# Peak position and heat split in a double-side-cooled stack

A mobile stack of dies lies between a circuit board below and a graphite sheet above. Heat is generated throughout its height and leaves through both faces. Two questions are to be answered together: at what height is the stack hottest, and what share of the heat leaves through each face?

Pause at each **Predict** and write down your answer before reading on.

## 1. Premises and conventions

Let $z$ run upward from $z=0$ at the bottom face (board side) to $z=H$ at the top face (graphite side). The premises are:

1. The state is steady, the temperature depends on $z$ alone, and no heat crosses the side walls.
2. The stack is represented by a uniform medium with constant vertical conductivity $k>0$ and constant generation $g>0$ per unit volume.
3. The bottom face is joined to the ambient by a resistance $R_b>0$, the top face by a resistance $R_t>0$. Both are finite constants for unit area, in m² K/W. The two outer paths share no resistance and end at the same ambient temperature $T_a$.

Everything between a face and the ambient belongs to the resistance of that face: the contact, the board or the graphite sheet, and the transfer to the surroundings.

Temperatures are counted from the ambient, $\theta(z)=T(z)-T_a$. The heat flux $q(z)$, in W/m², is positive when heat flows upward. Fourier's law then reads
$$q=-k\,\frac{d\theta}{dz}.$$

## 2. Start with the flux

**Predict.** Without knowing any temperature, how does $q$ change from one height to the next?

Take a thin layer between $z$ and $z+dz$. In the steady state the heat leaving it equals the heat entering it plus the heat generated in it. Per unit area,
$$q(z+dz)=q(z)+g\,dz ,\qquad\text{so}\qquad \frac{dq}{dz}=g .$$

The flux is therefore a straight line of slope $g$. Such a line has one zero. Call its position $z_p$ and use it as the constant of integration:
$$q(z)=g\,(z-z_p).$$

At this stage $z_p$ is an unknown number. Whether it lies inside the stack has yet to be shown.

**Predict.** Express the heat leaving through each face in terms of $z_p$.

At the bottom, heat leaves downward, so the outgoing flux is $-q(0)$. At the top it leaves upward, so the outgoing flux is $q(H)$:
$$q_b=-q(0)=g z_p,\qquad q_t=q(H)=g(H-z_p).$$

Their sum is $gH$, the whole heat generated per unit area. One unknown thus fixes both the zero of the flux and the heat split.

## 3. From flux to temperature

Fourier's law turns the flux into a slope:
$$\frac{d\theta}{dz}=-\frac{g}{k}(z-z_p).$$

Integrate from $z_p$ to $z$ and write $\theta_p$ for the value at $z_p$:
$$\theta(z)=\theta_p-\frac{g}{2k}(z-z_p)^2 .$$

This is a parabola that opens downward, with its vertex at $z_p$. If $z_p$ lies between the faces, it is the hottest height and $\theta_p$ is the peak rise.

**Predict.** Two unknowns remain, $z_p$ and $\theta_p$. Which two conditions have not been used yet?

They are the resistances at the two faces. The rise of a face above the ambient equals its outgoing flux times its resistance:
$$\theta(0)=q_bR_b=g z_pR_b,\qquad \theta(H)=q_tR_t=g(H-z_p)R_t .$$

## 4. Two accounts of the same peak

Put $z=0$ into the parabola and use the bottom condition:
$$\theta_p=g z_pR_b+\frac{g z_p^2}{2k}. \tag{1}$$

Put $z=H$ into it and use the top condition:
$$\theta_p=g(H-z_p)R_t+\frac{g(H-z_p)^2}{2k}. \tag{2}$$

Each account climbs from the ambient to the same temperature, one from below and one from above. The first term is the rise across the outer resistance, the second the rise inside the stack.

**Predict.** Equating (1) and (2) seems to give a quadratic equation for $z_p$. Does it?

Divide both accounts by $g$, equate them and expand the square:
$$z_pR_b+\frac{z_p^2}{2k}=HR_t-z_pR_t+\frac{H^2}{2k}-\frac{Hz_p}{k}+\frac{z_p^2}{2k}.$$

The terms in $z_p^2$ are equal on both sides and cancel. Collect the terms in $z_p$ on the left:
$$z_p\left(R_b+R_t+\frac Hk\right)=H\left(R_t+\frac{H}{2k}\right).$$

The bracket on the left is the total resistance from ambient to ambient through the stack. Name it
$$S=R_b+R_t+\frac Hk .$$

Since $S>0$, division is allowed and gives one solution:
$$\boxed{\,z_p=\frac{H\left(R_t+\dfrac{H}{2k}\right)}{R_b+R_t+\dfrac Hk}\,}\tag{3}$$

The peak rise follows by inserting (3) into (1).

**Is the vertex inside the stack?** The numerator of (3) is positive, so $z_p>0$. The distance to the top is
$$H-z_p=\frac{H\left(S-R_t-\dfrac{H}{2k}\right)}{S}=\frac{H\left(R_b+\dfrac{H}{2k}\right)}{S}>0 .\tag{4}$$

Hence $0<z_p<H$, and the vertex is the hottest height of the stack. The generation $g$ has dropped out of (3): under the premises, changing the power moves no peak. By (1), with $z_p$ fixed, the peak rise is proportional to $g$.

## 5. The heat split

**Predict.** The peak lies at a certain fraction of the height. What does that fraction say about the heat?

Divide the outgoing fluxes of Section 2 by the total $gH$:
$$f_b=\frac{q_b}{gH}=\frac{z_p}{H}=\frac{R_t+H/2k}{S},\qquad
f_t=\frac{q_t}{gH}=1-\frac{z_p}{H}=\frac{R_b+H/2k}{S}.\tag{5}$$

Here $H/2k$ means $H/(2k)$. The share leaving through the bottom equals the fractional height of the peak. The plane $z=z_p$ carries no flux, so all heat generated below it leaves downward and all heat generated above it leaves upward.

Note the crossing of the labels: the bottom share has the *top* resistance in its numerator. A larger resistance at the top drives more heat to the bottom and moves the peak upward, toward the top.

## 6. A second route to the same split

The term $H/2k$ can be obtained without the parabola. The heat equation and the face conditions are linear, and the generation is their only source term. The fluxes caused by separate thin layers may therefore be added.

**Predict.** A single thin layer at height $s$ releases heat. What fraction of it leaves through the bottom?

Let the layer release $Q$ per unit area and let its rise be $\theta_s$. With no other source present, the flux is constant on each side of the layer. The downward path has resistance $R_b+s/k$, the upward path $R_t+(H-s)/k$, and both start at $\theta_s$ and end at the ambient:
$$\theta_s=q_\downarrow\left(R_b+\frac sk\right)=q_\uparrow\left(R_t+\frac{H-s}{k}\right),\qquad q_\downarrow+q_\uparrow=Q .$$

Eliminating $q_\uparrow$ and $\theta_s$ gives
$$\frac{q_\downarrow}{Q}=\frac{R_t+(H-s)/k}{S}.$$

All layers of equal thickness release equal heat, so the share of the whole stack is the average over $s$:
$$f_b=\frac1H\int_0^H\frac{R_t+(H-s)/k}{S}\,ds=\frac{R_t+H/2k}{S}.$$

This agrees with (5). The integrand is linear in $s$, so its average equals its value at $s=H/2$. For the heat split, the distributed source acts like a single layer at mid-height, and $H/2k$ is the resistance from that layer to either face.

The peak itself does not have to be at mid-height. Its place is set by the cancellation of all upward and downward contributions to the local flux.

## 7. What the internal resistance does

**Predict.** Suppose $R_b>R_t$. Is the peak above or below mid-height? Does a lower $k$ move it toward the middle or away from it?

Subtract one half from $f_b$:
$$f_b-\frac12=\frac{2R_t+H/k-S}{2S}=\frac{R_t-R_b}{2S}.\tag{6}$$

For $R_b>R_t$ the right side is negative. The peak lies below mid-height, nearer the face with the larger resistance, and less than half of the heat leaves through that face. For $R_b=R_t$ the peak is at mid-height for every $k$.

For unequal resistances, lowering $k$ increases $S$ and shrinks the distance from one half. Two limits follow from (5):
$$k\to\infty:\quad f_b\to\frac{R_t}{R_b+R_t},\qquad\qquad k\to0:\quad f_b\to\frac12 .$$

The first limit is the divider formed by the two outer resistances alone. The second is a split into equal halves.

**Predict.** With $R_b>R_t$ the bottom face passes less heat than the top face. Is it also cooler?

Insert (3) and (4) into the face temperatures:
$$\theta(0)-\theta(H)=\frac{gH}{S}\left[R_b\left(R_t+\frac{H}{2k}\right)-R_t\left(R_b+\frac{H}{2k}\right)\right]=\frac{gH^2}{2kS}(R_b-R_t).\tag{7}$$

The products $R_bR_t$ cancel, and the remainder is positive. The face with the larger resistance is the hotter one, although less heat leaves through it.

## 8. Which resistance should be lowered?

**Predict.** You may lower one of the two end resistances by the same small amount. Does the peak fall more if you choose the larger or the smaller one?

Keep $g$, $k$ and $H$ fixed. Differentiating (3) with respect to $R_t$ gives
$$\frac{\partial z_p}{\partial R_t}=\frac{H\left(S-R_t-H/2k\right)}{S^2}=\frac{H-z_p}{S},$$
where the last step uses (4). In (1), $R_t$ enters through $z_p$, so
$$\frac{\partial\theta_p}{\partial R_t}=g\left(R_b+\frac{z_p}{k}\right)\frac{H-z_p}{S}.\tag{8}$$

Exchanging the roles of the two faces, which replaces $z_p$ by $H-z_p$ and turns (1) into (2), gives
$$\frac{\partial\theta_p}{\partial R_b}=g\left(R_t+\frac{H-z_p}{k}\right)\frac{z_p}{S}.\tag{9}$$

Both slopes are positive: lowering either resistance lowers the peak. In their difference the terms with $z_p(H-z_p)/k$ cancel:
$$\frac{\partial\theta_p}{\partial R_t}-\frac{\partial\theta_p}{\partial R_b}=\frac gS\left[R_b(H-z_p)-R_tz_p\right].$$

Insert (3) and (4), then factor out $R_b-R_t$:
$$\frac{\partial\theta_p}{\partial R_t}-\frac{\partial\theta_p}{\partial R_b}=\frac{gH}{S^2}\,(R_b-R_t)\left(R_b+R_t+\frac{H}{2k}\right).\tag{10}$$

For $R_b>R_t$ this is positive. An equal small reduction therefore does more at the end with the *smaller* resistance. That end carries the larger share of the heat.

## 9. Numerical illustration: a stack between board and graphite sheet

Consider a model stack with a square footprint of side 10 mm and height $H=$ 0.6 mm, dissipating $P=$ 3 W uniformly. Its effective vertical conductivity is assumed to be $k=$ 1.5 W/(m K). The resistance from the bottom face through the board to the ambient is assumed to be $r_b=$ 20 K/W. The resistance from the top face through the graphite sheet to the same ambient is assumed to be $r_t=$ 12 K/W.

These end values refer to the whole footprint $A$, so $R_b=Ar_b$ and $R_t=Ar_t$. The stack itself contributes
$$r_s=\frac{H}{kA},$$
which is 4 K/W. Dividing the numerator and denominator of (5) by $A$ gives
$$f_b=\frac{r_t+r_s/2}{r_b+r_t+r_s}.$$

**Predict.** Will the hottest height be nearer the board or nearer the graphite sheet?

The board side has the larger resistance, so by (6) the peak is nearer the board. With $gHA=P$ and $z_p=f_bH$, equation (1) becomes
$$\theta_p=P\left(f_br_b+\tfrac12f_b^2r_s\right).$$

The results for this model are:

| Quantity | Value |
|---|---|
| Generation $g=P/(AH)$ | 50 W/cm³ |
| Share leaving through the board, $f_b$ | 0.389 |
| Share leaving through the graphite sheet, $f_t$ | 0.611 |
| Peak height above the board-side face, $z_p$ | 0.233 mm |
| Rise of the board-side face, $Pf_br_b$ | 23.33 K |
| Rise of the graphite-side face, $Pf_tr_t$ | 22.00 K |
| Peak rise, $\theta_p$ | 24.24 K |

The divider without internal resistance, $r_t/(r_b+r_t)$, would give the board a share of 0.375. The internal resistance brings the share closer to one half, as (6) requires.

How does the vertical conductivity shift the peak and the heat split? The plot shows $f_b$, which is also the fractional peak height $z_p/H$, against $k$ for three graphite-side resistances $r_t$, with $r_b=$ 20 K/W, $H=$ 0.6 mm and the footprint held fixed. Toward low $k$ the curves for unequal end resistances approach one half from either side, toward high $k$ they level off at the divider $r_t/(r_b+r_t)$, and for equal end resistances the share stays at one half throughout.

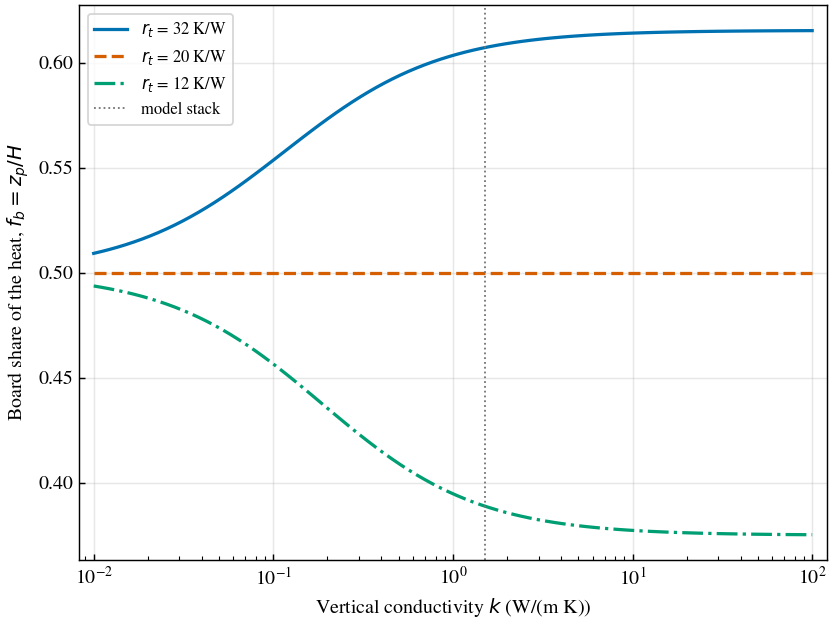

Now compare the two ends. Since $R_t=Ar_t$, the slope of the peak rise with respect to $r_t$ is $A$ times (8), and likewise for $r_b$ with (9). The slopes are 1.10 K per K/W on the graphite side and 0.468 K per K/W on the board side. In this model, a small reduction of resistance lowers the peak more when it is made on the graphite side.